Lower bound on the radius of convergence of the virial series (Lebowitz–Penrose)

RESULT

For a classical gas with a stable pair potential, the virial series in the density ρ has a radius of convergence R that satisfies

R ≥ 2g / ((1 + u) C), with u = exp(2B_s/kT), g = (1 − W)²/W, W = W(e/2).

Here W(·) is the principal Lambert function, defined by W e^W = argument, and C and B_s are defined below. Numerically W ≈ 0.68508, g ≈ 0.14477 and 2g ≈ 0.28953. For a repulsive potential u = 1, and the bound becomes R ≥ g/C.

The proof has three parts: a bound on the cluster coefficients b_l, a contour integral that turns it into a bound on the virial coefficients, and a choice of the contour radius.

1. PREMISES AND CONVENTIONS

Identical classical particles interact through a pair potential v(r) = v(−r), which may be +∞ at some separations. The total energy of N particles is U_N = Σ_{i<j} v(r_i − r_j), and U_1 = 0. Two conditions are imposed.

Stability: there is a constant B_s with U_N ≥ −N B_s for every N and every configuration. The case N = 1 gives B_s ≥ 0, hence u ≥ 1.

Integrability: with the Mayer function f(r) = exp(−v(r)/kT) − 1, the integral C = ∫ |f(r)| dr over all space is finite. We take C > 0, since C = 0 is the ideal gas.

The activity z is normalised so that ρ/z → 1 as z → 0. Mayer's theorem, which holds under these two conditions in infinite volume at small |z|, gives

P(z) ≡ p/kT = Σ_{l≥1} b_l z^l, ρ(z) = z P′(z) = Σ_{l≥1} l b_l z^l, b_1 = 1.   (1)

The coefficient l b_l is 1/(l−1)! times an integral over l − 1 particle positions, with one further particle fixed at the origin. The integrand is the sum over all connected graphs on the l particles, each edge ij contributing a factor f_ij = f(r_i − r_j).

The virial series is p/kT = Σ_{n≥1} B_n ρⁿ, obtained by eliminating z from (1) near z = 0.

2. A RECURSION FOR CONNECTED GRAPHS

Let X be a set of m particles and Y a set of n further particles. Define

φ(X|Y) = exp(−U(X)/kT) × Σ_G Π_{ij∈G} f_ij,

where G runs over the graphs on X ∪ Y that have no edge inside X and in which every connected component contains a particle of X. Set φ(∅|∅) = 1 and φ(∅|Y) = 0 for nonempty Y. For a single particle x, φ(x|Y) is the sum over connected graphs, so

l b_l = (1/(l−1)!) ∫ φ(0|Y) dY, with |Y| = l − 1.   (2)

Pick a particle x₁ in X and write X′ for the rest of X. Let E = Σ_{x∈X′} v(x₁ − x) be its interaction energy with X′. Sort the graphs by the set S ⊆ Y of neighbours of x₁, then delete x₁. In what remains, every component must contain a particle of X′ ∪ S. This condition does not depend on which edges are present inside S or between S and X′, so each such pair contributes a free factor 1 + f_ij = exp(−v_ij/kT). These factors combine with exp(−U(X′)/kT) into exp(−U(X′∪S)/kT). Therefore

φ(X|Y) = exp(−E/kT) Σ_{S⊆Y} [Π_{s∈S} f(x₁ − s)] φ(X′∪S | Y∖S).   (3)

Check for one particle 0 in X and Y = {1, 2}. The empty S gives 0, the two single-particle sets give f₀₁f₁₂ and f₀₂f₁₂, and S = {1, 2} gives f₀₁f₀₂(1 + f₁₂). Their sum consists of the three chains and the triangle, which are the four connected graphs on three points.

3. THE BOUND ON b_l

Choice of x₁. If U(X) = +∞, then φ(X|Y) = 0 and there is nothing to bound. Otherwise, add the interaction energies of each particle of X with all the others. Every pair is counted twice, so the sum is 2U(X) ≥ −2mB_s. At least one particle therefore has E ≥ −2B_s. Taking it as x₁ gives exp(−E/kT) ≤ u. If m = 1, then E = 0 and the factor is 1.

Let K(m,n) be the supremum over X of ∫ |φ(X|Y)| dY, with |X| = m and |Y| = n. In (3), integrate first over Y∖S and then over S. Each particle in S contributes at most C, and there are binom(n,j) sets S with j members. Hence

K(m,n) ≤ u_m Σ_{j=0}^{n} binom(n,j) C^j K(m−1+j, n−j), with u₁ = 1 and u_m = u for m ≥ 2.   (4)

The numbers A(m,n) = m (m+n)^{n−1}, with A(0,0) = 1, satisfy the matching recursion for m ≥ 1 and m + n ≥ 2:

A(m,n) = Σ_{j=0}^{n} binom(n,j) A(m−1+j, n−j).   (5)

To prove it, put M = m + n − 1. The binomial theorem and its derivative turn the right side into

Σ_j binom(n,j) (m−1+j) M^{n−j−1}
= [(m−1)(M+1)ⁿ + n(M+1)^{n−1}]/M
= (m+n)^{n−1} [(m−1)(m+n) + n]/M.

The last bracket equals m(m+n) − m = mM, which gives m(m+n)^{n−1}.

Claim: for m ≥ 1,

K(m,n) ≤ u^{m+n−1} A(m,n) Cⁿ,   (6)

and for m = 1, n ≥ 1 the power of u can be lowered to n − 1.

The proof is by induction on m + n. For m + n = 1 we have φ(x|∅) = 1 and A(1,0) = 1. For larger m + n, insert (6) into the right side of (4). Each term there has total particle number m + n − 1 and so carries at most u^{m+n−2}. The term with m − 1 + j = 0, if present, is zero on both sides. By (5) the sum is at most u_m u^{m+n−2} A(m,n) Cⁿ. Since u_m ≤ u, this proves (6). For m = 1 the prefactor is 1, which leaves u^{n−1}.

Now take m = 1 and n = l − 1 in (2). Because A(1,l−1) = l^{l−2},

l |b_l| ≤ u^{l−2} l^{l−1} C^{l−1} / l!, for l ≥ 2.   (7)

4. CONTOUR INVERSION

Let r > 0 be a radius at which the bounds (7) are summable, with room for a slightly larger radius, and define

S(r) = Σ_{l≥2} u^{l−2} l^{l−1} C^{l−1} r^l / l!, D(r) = r − S(r).

Suppose D(r) > 0. On the circle |ζ| = r, (7) gives |ρ(ζ) − ζ| ≤ S(r), and therefore |ρ(ζ)| ≥ D(r).

Take any complex density ρ₀ with |ρ₀| < D(r). On the circle,

|(ρ(ζ) − ρ₀) − ζ| ≤ S(r) + |ρ₀| < r = |ζ|.

By Rouché's theorem, ρ(ζ) − ρ₀ has as many zeros inside the circle as ζ has, namely one. Call it z(ρ₀). For small ρ₀ it is the root that tends to zero with ρ₀, so it is the activity that the virial series uses. The residue theorem gives

P(z(ρ₀)) = (1/2πi) ∮ P(ζ) ρ′(ζ) / (ρ(ζ) − ρ₀) dζ.

On the circle |ρ₀/ρ(ζ)| ≤ |ρ₀|/D(r) < 1, so 1/(ρ(ζ) − ρ₀) can be expanded in a uniformly convergent geometric series. The coefficient of ρ₀ⁿ for n ≥ 1 is

B_n = (1/2πi) ∮ P ρ′ ρ^{−n−1} dζ = (1/(2πi n)) ∮ P′ ρ^{−n} dζ.

The second form follows by integration by parts: the integrand is single-valued on the circle, so there is no boundary term. Since P′ = ρ/ζ by (1),

B_n = (1/(2πi n)) ∮ dζ / (ζ ρ(ζ)^{n−1}).   (8)

As a check, n = 2 gives B₂ = −b₂, and n = 3 gives B₃ = 4b₂² − 2b₃.

The circle has length 2πr, and the integrand in (8) is at most 1/(r D(r)^{n−1}) in magnitude. Thus

|B_n| ≤ (1/n) D(r)^{−(n−1)}.   (9)

The virial series is therefore dominated by a series that converges for |ρ| < D(r), and R ≥ D(r).

5. THE BEST RADIUS OF THE CONTOUR

Let x = uCr. Lagrange's inversion theorem sums the series in S(r): for 0 ≤ x < 1/e,

Σ_{l≥1} l^{l−1} x^l / l! = w, where x = w e^{−w} and 0 ≤ w < 1.

The factor u^{l−2} C^{l−1} r^l equals x^l/(u²C). Removing the l = 1 term gives S(r) = (w − x)/(u²C), while r = ux/(u²C). Hence

D(r) = F(w)/(u²C), F(w) = (1+u) w e^{−w} − w.   (10)

Its derivative is F′(w) = (1+u)(1−w)e^{−w} − 1. This decreases on [0,1], from u at w = 0 to −1 at w = 1. There is thus one maximum, at the w that solves

(1+u)(1−w) = e^w.   (11)

This w is less than 1, so the circle lies inside the region where the bounds are summable. Substituting (1+u)e^{−w} = 1/(1−w) into F gives

F_max = w/(1−w) − w = w²/(1−w) > 0.

The u-dependent bound is therefore

R ≥ w² / ((1−w) u² C), with w from (11).   (12)

Repulsive potentials. If v ≥ 0, then U_N ≥ 0, so B_s = 0 and u = 1. Equation (11) becomes (1−w)e^{−w} = 1/2. Multiplication by e gives (1−w)e^{1−w} = e/2, so 1 − w = W(e/2) = W. Equation (12) then reads

R ≥ g/C, g = (1−W)²/W ≈ 0.14477.   (13)

6. ONE CONSTANT FOR EVERY u ≥ 1

Multiply the right side of (12) by (1+u)C and call the result H:

H = (1+u) w² / ((1−w) u²).

By (11), 1 + u = e^w/(1−w) and u = (e^w − 1 + w)/(1−w). Substitution gives

H = w² e^w / (e^w − 1 + w)² = 1/Q², Q = (sinh s)/s + e^{−s}, s = w/2.

We show that Q decreases for 0 < s < 1/2. Its derivative is

dQ/ds = (s cosh s − sinh s)/s² − e^{−s}.

The numerator s cosh s − sinh s equals ∫₀^s t sinh t dt, as differentiation confirms. Since sinh t ≤ sinh s in the integral, it is at most (s²/2) sinh s. Hence

dQ/ds ≤ (1/2) sinh s − e^{−s} < (1/2) sinh(1/2) − e^{−1/2}.

The last expression is negative, because that statement is equivalent to e − 1 < 4. So Q decreases and H increases with w.

The function e^w/(1−w) increases with w, so by (11) w increases with u. It follows that H is smallest at u = 1, where it equals 2g. For every u ≥ 1,

R ≥ 2g / ((1+u) C) ≈ 0.28953 / ((1 + exp(2B_s/kT)) C),   (14)

which is the stated result.

The step from (12) to (14) replaces H by its smallest value 2g; both are plotted against B_s/kT, the only parameter on which H depends. H starts at 2g for B_s = 0 and rises to 0.367 at B_s/kT = 3, where the curve is nearly flat. The gap between the curve and the line is what the single constant gives up.

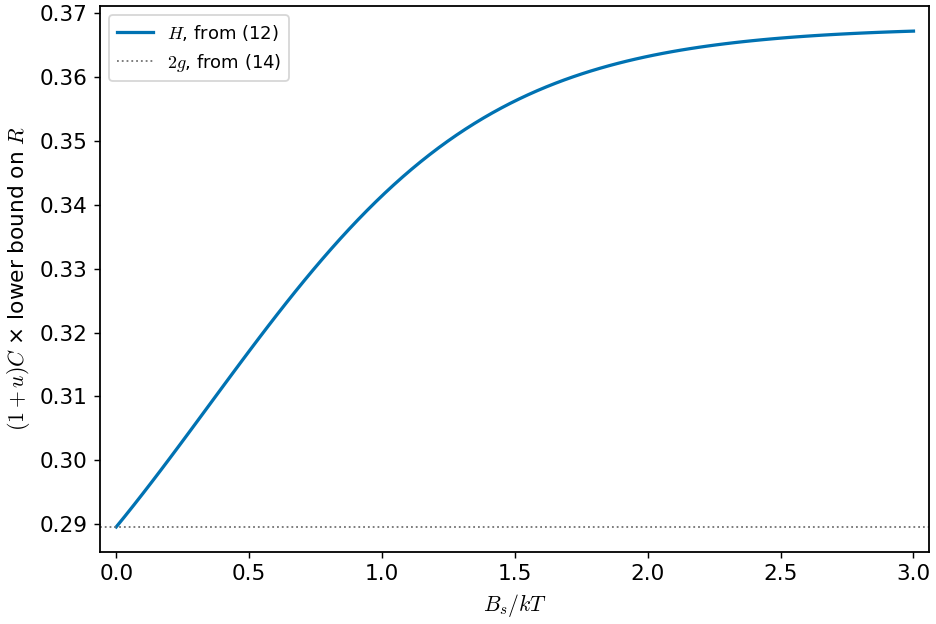

7. ILLUSTRATION: HARD SPHERES AND THE FREEZING DENSITY

Hard spheres of diameter σ have v = +∞ for |r| < σ and v = 0 beyond. Thus f = −1 inside the sphere of radius σ and f = 0 outside it, which gives C = 4πσ³/3. The potential is repulsive, so (13) applies.

The packing fraction is the volume of the spheres per unit volume, η = πρσ³/6 = ρC/8. The bound R ≥ g/C guarantees convergence for

η < g/8 ≈ 0.0181.

The given packing fraction at freezing is 0.494. It is 27.3 times the guaranteed value, so the guaranteed range covers 3.7 % of the densities from zero to freezing.

To express this as a number density, take a hard-sphere model of a process gas with an assumed diameter σ = 0.4 nm. Then C = 0.268 nm³. The guaranteed range ends at ρ = g/C = 0.540 nm⁻³, while the model freezes at ρ = 6η/(πσ³) = 14.7 nm⁻³. The ratio of these densities does not depend on σ.

Because (13) is a lower bound on R, it proves convergence below g/C and leaves convergence between g/C and the freezing density undecided.